\section*{Worked problem: antisymmetric light scattering from a metal vapour}

\subsection*{Statement}

A deposition chamber contains a dilute vapour of model metal atoms. Each atom has one $6s$ valence electron outside closed shells and no nuclear spin. Its ground level is therefore a doublet with $J=1/2$. The intermediate states of the model are the two fine-structure levels of the $6p$ electron, and no other states are included. No magnetic field is applied.

The following atomic parameters are assumed:
\begin{itemize}
\item excitation energy of the $6p$, $J=1/2$ level: $E_1=$ 1.4 eV;
\item excitation energy of the $6p$, $J=3/2$ level: $E_3=$ 1.5 eV;
\item radial integral $\langle 6s|r|6p\rangle$, the same for both levels: $r_{sp}=$ 0.25 nm.
\end{itemize}

A laser of vacuum wavelength 1064 nm and power 1 W travels along $y$ and is polarised along $z$. A detector on the $x$ axis views a beam length of 1 mm through a solid angle of 0.01 sr. The number density is 10¹³ cm$^{-3}$. An analyser passes light polarised along $z$ (parallel) or along $y$ (crossed). The depolarisation ratio is $\rho=I_\perp/I_\parallel$, with $I_\perp$ the crossed and $I_\parallel$ the parallel signal.

Take the two ground states as equally populated, the atoms as independent scatterers, the line widths as zero and the detector as ideal. The solid angle is treated as small, so the signal is evaluated on its axis.

\begin{enumerate}
\item[(a)] When does time reversal forbid antisymmetric scattering?
\item[(b)] Find $\rho$ and both photon rates at the laser wavelength.
\item[(c)] At which wavelength is the scattering purely antisymmetric, and in which range does $\rho$ exceed $3/4$?
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The time-reversal condition}

Let $\omega$ be the incident and $\omega_s=\omega-\omega_{fi}$ the scattered angular frequency, where $\omega_{ab}=(E_a-E_b)/\hbar$. With $\rho$ as the index of the scattered and $\sigma$ as that of the incident polarisation, the Kramers--Heisenberg--Dirac (KHD) tensor is
\begin{equation}
\alpha_{\rho\sigma}=\frac1\hbar\sum_n\left[
\frac{\langle f|\mu_\rho|n\rangle\langle n|\mu_\sigma|i\rangle}{\omega_{ni}-\omega}
+\frac{\langle f|\mu_\sigma|n\rangle\langle n|\mu_\rho|i\rangle}{\omega_{nf}+\omega}\right].
\label{khd}
\end{equation}
As an index $\rho$ denotes a direction; standing alone it denotes the depolarisation ratio.

The antisymmetric part is $\alpha^a_{\rho\sigma}=(\alpha_{\rho\sigma}-\alpha_{\sigma\rho})/2$. Exchanging the indices swaps the two dipole products, so the two denominators enter with opposite signs:
\begin{equation}
\frac{1}{\omega_{ni}-\omega}-\frac{1}{\omega_{nf}+\omega}
=\frac{\omega+\omega_s}{(\omega_{ni}-\omega)(\omega_{nf}+\omega)}.
\label{factor}
\end{equation}
The numerator follows from $\omega_{nf}-\omega_{ni}+2\omega=2\omega-\omega_{fi}=\omega+\omega_s$. Hence
\begin{equation}
\alpha^a_{\rho\sigma}=\frac{1}{2\hbar}\sum_n
\frac{(\omega+\omega_s)\,\langle f|\left(\mu_\rho|n\rangle\langle n|\mu_\sigma-\mu_\sigma|n\rangle\langle n|\mu_\rho\right)|i\rangle}
{(\omega_{ni}-\omega)(\omega_{nf}+\omega)}.
\label{anti}
\end{equation}

For scattering without a frequency shift, $\omega_s=\omega$ and the numerator factor is $2\omega$. With finite excitation energies, the antisymmetric part then vanishes at $\omega=0$.

At finite $\omega$ a second condition applies. Within one energy level, the frequency factors in (\ref{anti}) are real and depend on the energy of $n$ alone. Collect them in the operator $G=\sum_n|n\rangle g_n\langle n|$. The antisymmetric amplitude is then a matrix element of
\begin{equation}
A_{\rho\sigma}=\mu_\rho G\mu_\sigma-\mu_\sigma G\mu_\rho .
\end{equation}
Since $\mu_\rho$, $\mu_\sigma$ and $G$ are Hermitian, $A_{\rho\sigma}^\dagger=-A_{\rho\sigma}$. Without a magnetic field the time-reversal operator $\Theta$ commutes with all three, so $\Theta A_{\rho\sigma}\Theta^{-1}=A_{\rho\sigma}$.

Now define $B_{\rho\sigma}=-iA_{\rho\sigma}$. This operator is Hermitian. Because $\Theta$ is antiunitary, it turns $i$ into $-i$, and $B_{\rho\sigma}$ changes sign: it is odd in time. Its three independent components form an axial vector, as those of any antisymmetric product of two polar vectors do.

A non-degenerate state obeys $\Theta|i\rangle=e^{i\chi}|i\rangle$ with a real phase $\chi$. Therefore
\begin{equation}
\langle i|B_{\rho\sigma}|i\rangle=-\langle i|B_{\rho\sigma}|i\rangle=0 .
\end{equation}
Antisymmetric elastic scattering is thus forbidden for a non-degenerate state. In a degenerate level, $\Theta$ may turn $|i\rangle$ into a different state, and this argument no longer forces a zero. For an odd number of electrons, Kramers' theorem ensures that $\Theta|i\rangle$ is orthogonal to $|i\rangle$.

The same condition carries over to vibrational Raman scattering in the Placzek limit. There the amplitude is $\langle v'|\alpha_{\rho\sigma}(Q)|v\rangle$, with the elastic electronic tensor taken at fixed nuclear coordinates $Q$. If the electronic state is non-degenerate at every $Q$, the antisymmetric tensor vanishes at every $Q$, and so does its vibrational matrix element.

\subsubsection*{(b) The ratio and the rates at the laser wavelength}

\textbf{Dipole elements.} Use real orbitals $p_x,p_y,p_z$. The angular integral gives $\langle s|\mu_\rho|p_a\rangle=d\,\delta_{\rho a}$ with $d^2=e^2r_{sp}^2/3$.

\textbf{Fine-structure levels.} Let $\boldsymbol L$ be the orbital angular momentum in units of $\hbar$ and $\boldsymbol\sigma$ the vector of Pauli matrices. The operator $\boldsymbol L\cdot\boldsymbol\sigma$ has the value $1$ for $J=3/2$ and $-2$ for $J=1/2$. The projectors on the two levels are therefore
\begin{equation}
P_3=\frac{2+\boldsymbol L\cdot\boldsymbol\sigma}{3},\qquad
P_1=\frac{1-\boldsymbol L\cdot\boldsymbol\sigma}{3}.
\end{equation}
In the real orbitals $(L_\kappa)_{ab}=-i\epsilon_{\kappa ab}$. With summation over the repeated index $\kappa$,
\begin{equation}
\mu_\rho P_3\mu_\sigma=\frac{d^2}{3}\left(2\delta_{\rho\sigma}-i\epsilon_{\rho\sigma\kappa}\sigma_\kappa\right),\quad
\mu_\rho P_1\mu_\sigma=\frac{d^2}{3}\left(\delta_{\rho\sigma}+i\epsilon_{\rho\sigma\kappa}\sigma_\kappa\right).
\end{equation}

\textbf{Tensor.} Put these products into (\ref{khd}) and write $E=\hbar\omega$. The two denominators add in the symmetric part and subtract in the antisymmetric part. The result, a matrix in the ground doublet, is
\begin{equation}
\alpha_{\rho\sigma}=\alpha_0\delta_{\rho\sigma}+i b\,\epsilon_{\rho\sigma\kappa}\sigma_\kappa ,
\label{tensor}
\end{equation}
\begin{equation}
\alpha_0=\frac{2d^2}{3}\left[\frac{2E_3}{E_3^2-E^2}+\frac{E_1}{E_1^2-E^2}\right],
\label{azero}
\end{equation}
\begin{equation}
b=\frac{2d^2E}{3}\left[\frac{1}{E_1^2-E^2}-\frac{1}{E_3^2-E^2}\right].
\label{bcoef}
\end{equation}
The coefficient $b$ vanishes for $E=0$ and also for $E_1=E_3$. In this $s$ level, spin--orbit splitting of the intermediate states is what lets the light reach the spin.

\textbf{Polarisation signals.} For the parallel analyser the amplitude matrix is $\alpha_{zz}=\alpha_0$. For the crossed analyser it is $\alpha_{yz}=ib\sigma_x$. Summing over final spin states and averaging over initial ones gives signals proportional to $\alpha_0^2$ and $b^2$, so
\begin{equation}
\rho=\frac{b^2}{\alpha_0^2}.
\label{ratio}
\end{equation}
The matrix $\sigma_x$ exchanges the states with spin up and down along $z$. Each crossed photon therefore flips the spin component along the laser polarisation, at zero frequency shift.

\textbf{Numbers.} The photon energy is $E=hc/\lambda=$ 1.165 eV, below both excitation energies. Dividing the tensor by $4\pi\varepsilon_0$ gives polarisability volumes. Their common prefactor is
\begin{equation}
C=\frac{2d^2}{3\,(4\pi\varepsilon_0)}=\frac{e^2r_{sp}^2}{18\pi\varepsilon_0}.
\end{equation}
Here $C=$ 0.0200 eV\,nm$^3$. The brackets in (\ref{azero}) and (\ref{bcoef}), the latter multiplied by $E$, have the unit eV$^{-1}$. The products are volumes:
\begin{itemize}
\item $\alpha_0/(4\pi\varepsilon_0)=$ 0.114 nm$^3$;
\item $b/(4\pi\varepsilon_0)=$ 0.0126 nm$^3$.
\end{itemize}
Equation (\ref{ratio}) then gives $\rho=$ 0.0122.

\textbf{Cross sections.} A dipole of amplitude $p$ along the analyser axis radiates the power $\omega^4p^2/(32\pi^2\varepsilon_0c^3)$ per unit solid angle towards the detector. Set $p=\alpha F$ for a field amplitude $F$, with $\alpha=\alpha_0$ or $b$, and divide by the incident intensity $\varepsilon_0cF^2/2$:
\begin{equation}
\frac{d\sigma}{d\Omega}=\left(\frac{2\pi}{\lambda}\right)^4\left(\frac{\alpha}{4\pi\varepsilon_0}\right)^2 .
\end{equation}
The parallel cross section is 1.57 × 10⁻²⁵ cm$^2$/sr and the crossed one is 1.92 × 10⁻²⁷ cm$^2$/sr.

\textbf{Photon rates.} For power $P$, number density $N$, viewed length $\ell$ and solid angle $\Delta\Omega$, the rate is
\begin{equation}
\Gamma=\frac{P}{E}\,N\ell\,\Delta\Omega\,\frac{d\sigma}{d\Omega}.
\end{equation}
The factor $P/E$ has the unit s$^{-1}$, $N\ell$ has the unit cm$^{-2}$, and the remaining factors give cm$^2$. The detector receives 8430 photons per second through the parallel analyser and 103 photons per second through the crossed one.

In this model the crossed signal is antisymmetric even though $\rho$ lies below $3/4$: the symmetric part of (\ref{tensor}) is isotropic and has no $yz$ component.

\subsubsection*{(c) Pure antisymmetric scattering and the symmetric limit}

\textbf{The symmetric limit.} Consider first randomly oriented scatterers with a symmetric tensor $a\delta_{\rho\sigma}+T_{\rho\sigma}$, where $T$ has zero trace. Rotational averaging gives $\langle T_{\rho\sigma}\rangle=0$. Symmetry in each index pair and zero trace fix the second average up to a factor $\tau\ge0$:
\begin{equation}
\langle T_{\rho\sigma}T^*_{\kappa\lambda}\rangle=\tau\left(\delta_{\rho\kappa}\delta_{\sigma\lambda}+\delta_{\rho\lambda}\delta_{\sigma\kappa}-\frac23\delta_{\rho\sigma}\delta_{\kappa\lambda}\right).
\end{equation}
The crossed signal is $\tau$ and the parallel signal is $|a|^2+\frac{4}{3}\tau$. Hence
\begin{equation}
\rho_{\rm sym}=\frac{\tau}{|a|^2+\frac{4}{3}\tau}\le\frac34 .
\end{equation}
In this geometry, a ratio above $3/4$ from randomly oriented scatterers requires an antisymmetric part.

\textbf{The zero of the symmetric part.} Bring (\ref{azero}) and (\ref{bcoef}) to a common denominator. Equation (\ref{ratio}) becomes
\begin{equation}
\rho=\left[\frac{E\,(E_3^2-E_1^2)}{(E_1+2E_3)(E_0^2-E^2)}\right]^2,\qquad
E_0^2=\frac{E_1E_3(2E_1+E_3)}{E_1+2E_3}.
\label{closed}
\end{equation}
At $E=E_0$ the parallel signal is zero while $b$ is not, so $\rho$ is infinite. The model atom has $E_0=$ 1.433 eV, between the two excitation energies. The corresponding wavelength is 865.5 nm.

\textbf{The range above the symmetric limit.} With $\rho=3/4$, equation (\ref{closed}) gives $|E_0^2-E^2|=wE$ with
\begin{equation}
w=\frac{2(E_3^2-E_1^2)}{\sqrt3\,(E_1+2E_3)} .
\end{equation}
The positive solutions are
\begin{equation}
E_\pm=\sqrt{E_0^2+\frac{w^2}{4}}\pm\frac w2 .
\end{equation}
The range thus has the width $w=$ 76.1 meV and extends from 1.395 eV to 1.471 eV. In wavelength it runs from 842.8 nm to 888.8 nm. The point $E=E_1$ lies inside and is excluded, because the tensor without line widths diverges there.

The crossed fraction $I_\perp/(I_\parallel+I_\perp)=\rho/(1+\rho)$ is plotted against the laser wavelength, with $E_1=$ 1.4 eV and $E_3=$ 1.5 eV held fixed. It reaches 1 at $E=E_0$, where the parallel signal vanishes and $\rho$ is infinite. On both sides it falls through the horizontal line that marks $\rho=3/4$, and towards long wavelengths it becomes small.

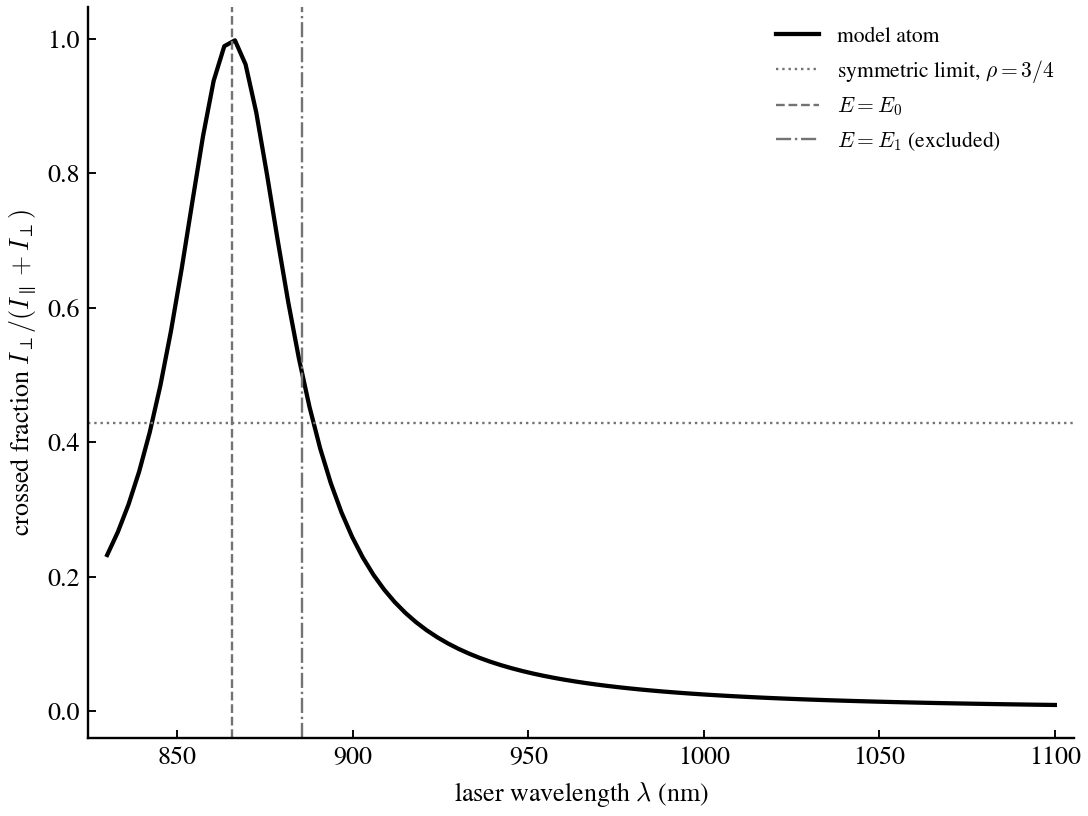

\subsection*{Results}

\begin{itemize}
\item Time reversal forbids antisymmetric elastic scattering from a non-degenerate state. The Kramers doublet of the model atom permits it when $E\ne0$ and $E_1\ne E_3$.
\item At 1064 nm the ratio is $\rho=$ 0.0122, with 103 crossed photons per second.
\item At 865.5 nm the scattering is purely antisymmetric and $\rho$ is infinite.
\end{itemize}